\subsection*{Problem 1. Isolating what the gate controls}

An undoped semiconductor sub-fin occupies $0<x<L$, $0<y<W$, $z>0$, with $z$ measured downwards from a plane whose potential the gate sets. The source and drain side planes lie at $x=0$ and $x=L$. The insulating sidewalls lie at $y=0$ and $y=W$. The gate shifts the potential of the plane $z=0$ uniformly by $V_0>0$. Which boundary-value problem does the resulting change of potential obey inside the sub-fin?

\textbf{Solution.} I fix the premises first.
\begin{itemize}
\item The permittivity $\varepsilon$ is uniform in the sub-fin.
\item Mobile charge is left out of Poisson's equation in both gate settings. Any fixed charge is the same in both.
\item The source and drain planes hold potentials that do not depend on the gate. They may differ from each other by a drain bias.
\item The sidewalls carry no electric flux, so the normal field vanishes there.
\item The influence of the gate dies out as $z\to\infty$.
\end{itemize}

Let $\psi_A$ and $\psi_B$ be the potentials before and after the shift. Both satisfy $\varepsilon\nabla^2\psi=-\rho$ with the same fixed charge density $\rho$. I subtract the two equations and write $\varphi=\psi_B-\psi_A$ for the offset. The charge cancels, and so do the source and drain potentials:
\begin{equation}
\nabla^2\varphi=0,\qquad \varphi(0,y,z)=\varphi(L,y,z)=0,\qquad \varphi(x,y,0)=V_0,
\label{bvp}
\end{equation}
\begin{equation}
\partial_y\varphi=0\ \text{ at } y=0 \text{ and } y=W,\qquad \varphi\to0\ \text{ as } z\to\infty .
\label{bvp2}
\end{equation}
The value $V_0$ is approached at each interior point of the plane $z=0$. At its edges the data jump from $V_0$ to $0$, and I ask for the solution that stays bounded there. Neither $\varepsilon$ nor the drain bias appears in the problem, so neither can appear in the depth of gate control.

\subsection*{Problem 2. How fast each pattern decays}

Project the offset on the patterns $\sin(n\pi x/L)\cos(m\pi y/W)$, with $n=1,2,\dots$ and $m=0,1,\dots$. Find how each projection depends on depth, and identify the slowest decay.

\textbf{Solution.} I define
\begin{equation}
c_{nm}(z)=\int_0^L\!\!\int_0^W \varphi(x,y,z)\,\sin\frac{n\pi x}{L}\,\cos\frac{m\pi y}{W}\,dy\,dx .
\end{equation}
Two derivatives in $z$ act on $\varphi$ alone, and Laplace's equation turns $\partial_z^2\varphi$ into $-\partial_x^2\varphi-\partial_y^2\varphi$. I integrate each of these terms by parts twice.

In $x$, the first boundary term contains $\sin(n\pi x/L)$, which vanishes at both ends. The second contains $\varphi$, which vanishes on the source and drain planes. In $y$, the first boundary term contains $\partial_y\varphi$, which vanishes at the sidewalls. The second contains $\sin(m\pi y/W)$, which vanishes there too. What remains is
\begin{equation}
\frac{d^2c_{nm}}{dz^2}=\kappa_{nm}^2\,c_{nm},\qquad
\kappa_{nm}^2=\left(\frac{n\pi}{L}\right)^2+\left(\frac{m\pi}{W}\right)^2 .
\end{equation}
The general solution combines $e^{\kappa_{nm}z}$ and $e^{-\kappa_{nm}z}$. The growing part contradicts the condition at large depth, so
\begin{equation}
c_{nm}(z)=c_{nm}(0)\,e^{-\kappa_{nm}z}.
\label{decay}
\end{equation}
The smallest rate belongs to $n=1$, $m=0$ and equals $\pi/L$. The slowest pattern therefore has the decay length $L/\pi$, set by the distance between source and drain.

\subsection*{Problem 3. How strongly the gate drives each pattern}

Use the uniform offset $V_0$ on the plane $z=0$ to find all projections, and write down the offset throughout the sub-fin.

\textbf{Solution.} On the gate-controlled plane the integrand of $c_{nm}(0)$ is $V_0$ times a product of one function of $x$ and one of $y$. For $m\ge1$ the integral of $\cos(m\pi y/W)$ over the width is zero. By \eqref{decay} these projections then vanish at every depth, so $\varphi$ does not depend on $y$ and the fin width $W$ drops out.

For $m=0$ the $y$ integral gives $W$. The sine series in $x$ has the normalisation factor $2/L$, so the coefficients of $\varphi$ at $z=0$ are
\begin{equation}
b_n=\frac{2}{L}\int_0^L V_0\sin\frac{n\pi x}{L}\,dx
=\frac{2V_0}{n\pi}\left[1-(-1)^n\right].
\label{coef}
\end{equation}
Even $n$ give zero and odd $n$ give $4V_0/(n\pi)$. With the decay from Problem 2,
\begin{equation}
\varphi(x,z)=\frac{4V_0}{\pi}\sum_{n=1,3,5,\dots}\frac{1}{n}\,\sin\frac{n\pi x}{L}\;e^{-n\pi z/L}.
\label{series}
\end{equation}
The factor $4/\pi$ in the final result is the weight of the lowest sine in a uniform offset.

\subsection*{Problem 4. The mid-channel offset}

Sum the series \eqref{series}. Show that at every depth the offset is largest midway between source and drain, and bound the error made by keeping the first term there.

\textbf{Solution.} I use the abbreviations
\begin{equation}
r=e^{-\pi z/L},\qquad w=r\,e^{i\pi x/L}.
\end{equation}
For $z>0$ we have $|w|<1$, and the sum is the imaginary part of
\begin{equation}
\sum_{n\ \mathrm{odd}}\frac{w^n}{n}=\frac12\ln\frac{1+w}{1-w}.
\end{equation}
The imaginary part of the logarithm is the argument of $(1+w)/(1-w)$. This argument is shared by
\begin{equation}
(1+w)(1-w^*)=1-r^2+2ir\sin\frac{\pi x}{L},
\end{equation}
whose real part is positive. Since $2r/(1-r^2)=1/\sinh(\pi z/L)$, the offset is
\begin{equation}
\varphi(x,z)=\frac{2V_0}{\pi}\arctan\!\left[\frac{\sin(\pi x/L)}{\sinh(\pi z/L)}\right].
\label{closed}
\end{equation}
The arctangent increases with its argument, and the sine peaks at $x=L/2$. The mid-channel offset $\varphi_m(z)=\varphi(L/2,z)$ is thus the largest one at its depth. If it is below some threshold, the offset is below that threshold all the way from source to drain.

At $x=L/2$ the argument is $2r/(1-r^2)$, which is the tangent of $2\arctan r$. Hence
\begin{equation}
\varphi_m(z)=\frac{4V_0}{\pi}\arctan\!\left(e^{-\pi z/L}\right).
\label{mid}
\end{equation}
As $z\to0$ this tends to $(4V_0/\pi)(\pi/4)=V_0$, as the gate condition demands.

To bound the first term I write $\arctan r=\int_0^r dt/(1+t^2)$. For $t>0$ the integrand lies between $1-t^2$ and $1$, so
\begin{equation}
r-\frac{r^3}{3}<\arctan r<r .
\label{bound}
\end{equation}
The first term of the series,
\begin{equation}
\varphi_1(z)=\frac{4V_0}{\pi}\,e^{-\pi z/L},
\label{lead}
\end{equation}
therefore lies above $\varphi_m$, by less than the fraction $r^2/3$ of itself.

\subsection*{Problem 5. The depth of gate control}

I call the sub-fin controlled where the mid-channel offset exceeds the thermal voltage $v_T=kT/q$, with $q$ the elementary charge. Find the depth at which control ends, first from the full offset \eqref{mid} and then from its leading term \eqref{lead}. Assume $V_0>v_T$.

\textbf{Solution.} The offset \eqref{mid} falls monotonically from $V_0$ to zero, so it crosses $v_T$ once. I define the ratio
\begin{equation}
a=\frac{4qV_0}{\pi kT}.
\end{equation}
The crossing condition is $\arctan r=1/a$. The assumption $V_0>v_T$ makes $1/a<\pi/4$, so $r=\tan(1/a)$ lies between $0$ and $1$, and the crossing depth is
\begin{equation}
z_*=-\frac{L}{\pi}\ln\tan\frac1a .
\label{zstar}
\end{equation}
The leading term turns the condition into $r=1/a$, which gives
\begin{equation}
z_c=\frac{L}{\pi}\ln\frac{4qV_0}{\pi kT}.
\label{zc}
\end{equation}
The two depths differ by
\begin{equation}
z_c-z_*=\frac{L}{\pi}\ln\frac{\tan(1/a)}{1/a}>0,
\end{equation}
because the tangent of a positive acute angle exceeds the angle. The simple formula thus errs towards greater depth, and at $z_c$ the true offset is already below $kT/q$.

Equation \eqref{zc} is linear in $L$ and logarithmic in $V_0$. Halving the source--drain distance halves the controlled depth. Doubling the gate offset adds $(L/\pi)\ln2$ to $z_c$.

\subsection*{Problem 6. What the thermal-voltage criterion means for electrons}

Let the gate now lower the potential of the plane by $V_0$, to turn the device off. Source and drain are at the same potential, the electrons are in equilibrium with them and obey Boltzmann statistics. Before the shift, the mid-channel electron density $n_A$ does not depend on depth. By what factor does the density fall at depth $z$? How thick is a fully emptied layer that would lose the same number of electrons per unit horizontal area at mid-channel?

\textbf{Solution.} The problem of Problem 1 is linear, so reversing the sign of the gate shift reverses the offset. The potential falls by $\varphi_m(z)$, and the electron energy rises by $q\varphi_m(z)$ relative to the fixed Fermi level. The new density $n_B$ obeys
\begin{equation}
\frac{n_B(z)}{n_A}=e^{-q\varphi_m(z)/kT}.
\end{equation}
At $z_*$ the exponent is $-1$, so the gate reduces the density there by the factor $e$. Deeper down the reduction is weaker.

The equivalent emptied depth is
\begin{equation}
D=\int_0^\infty\left[1-e^{-q\varphi_m(z)/kT}\right]dz .
\label{D}
\end{equation}
I evaluate it with the leading term \eqref{lead}. Since $\varphi_1>\varphi_m$, the result $D_1$ is an upper bound on $D$. The substitution $u=a\,e^{-\pi z/L}$ has $dz=-(L/\pi)\,du/u$, so
\begin{equation}
D_1=\frac{L}{\pi}\int_0^a\frac{1-e^{-u}}{u}\,du .
\end{equation}
Euler's constant has the integral representation
\begin{equation}
\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
I split the integral for $D_1$ at $u=1$ and insert this representation:
\begin{equation}
D_1=\frac{L}{\pi}\left[\ln a+\gamma+E_1(a)\right],\qquad E_1(a)=\int_a^\infty\frac{e^{-u}}{u}\,du .
\label{D1}
\end{equation}
The first term is $z_c$ itself. The other two are positive and come from the gradual lower edge of the controlled region. 

\subsection*{Problem 7. A silicon sub-fin}

A silicon fin has its source and drain side planes 20 nm apart. The gate offset is 0.5 V and the temperature is 300 K. Under the premises of Problem 1, how deep does gate control reach? What offset would carry it to 30 nm?

\textbf{Solution.} The permittivity of silicon has cancelled, so the three given values suffice. The thermal voltage $v_T$ is 0.02585 V, which is below the gate offset, as Problem 5 requires. The decay length $L/\pi$ is 6.37 nm and the ratio $a$ is 24.6. Equation \eqref{zc} gives
\begin{equation}
z_c=\frac{L}{\pi}\ln a=20.4\ \text{nm}.
\end{equation}

To see what the leading term costs, I carry more digits: $z_c$ is 20.396 nm, while the full crossing depth $z_*$ from \eqref{zstar} is 20.392 nm. Both exceed the source--drain distance, so in this fin the gate keeps control over a depth greater than $L$.

The plot below shows the full mid-channel offset $\varphi_m$ and its leading term $\varphi_1$ against depth on a logarithmic scale, for $L$ = 20 nm, $V_0$ = 0.5 V and $T$ = 300 K. The two curves separate visibly only near the gate-controlled plane, where the leading term is too large. They have merged into one straight line well before they fall to the thermal voltage, which is why the simple formula for $z_c$ works so well here.

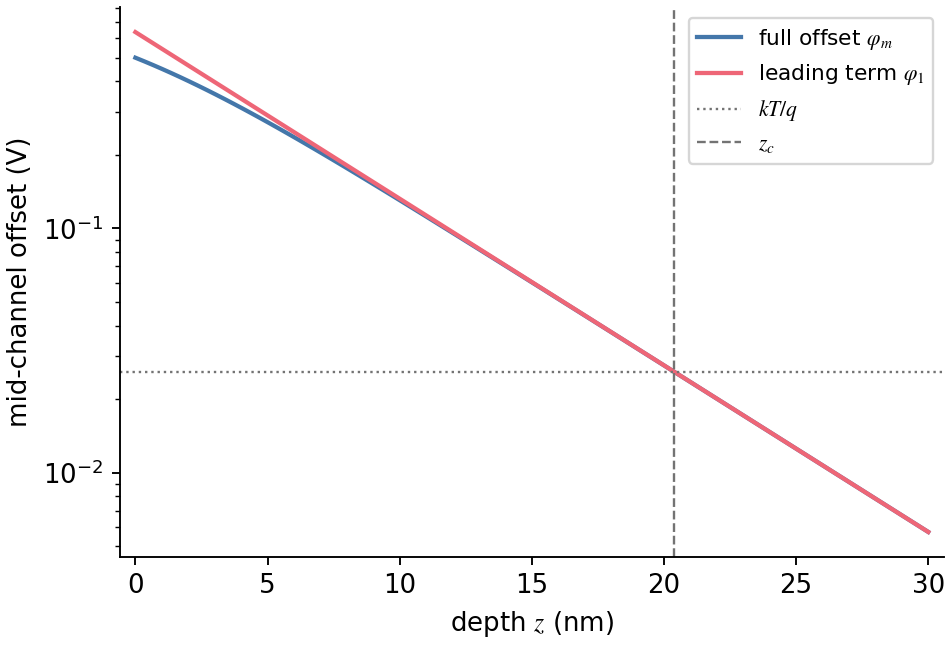

The mid-channel offset at four depths follows from \eqref{mid} and \eqref{lead}:

\begin{center}
\begin{tabular}{ccc}
\hline
$z$ (nm) & $\varphi_m$ (V) & $\varphi_1$ (V)\\
\hline
5 & 0.2723 & 0.2903\\
10 & 0.1305 & 0.1323\\
20 & 0.0275 & 0.0275\\
30 & 0.0057 & 0.0057\\
\hline
\end{tabular}
\end{center}

Under the additional premises of Problem 6, the equivalent emptied depth is 24.06 nm from the integral \eqref{D}, and its upper bound \eqref{D1} is 24.07 nm.

For the second question I set $\varphi_m(H)=v_T$ in \eqref{mid} and solve for the offset:
\begin{equation}
V_H=\frac{\pi kT}{4q\,\arctan\left(e^{-\pi H/L}\right)} .
\end{equation}
With $H$ equal to 30 nm this is 2.26 V, more than four times the given offset. Doubling the given offset would add 4.41 nm to $z_c$. Extra depth is costly in voltage because the required offset grows nearly as $e^{\pi H/L}$ once $e^{-\pi H/L}$ is small, by \eqref{bound}.

The controlled depth for the stated fin and offset is therefore 20.4 nm below the gate-controlled plane. From there down, the gate moves the potential by less than $kT/q$ everywhere between source and drain.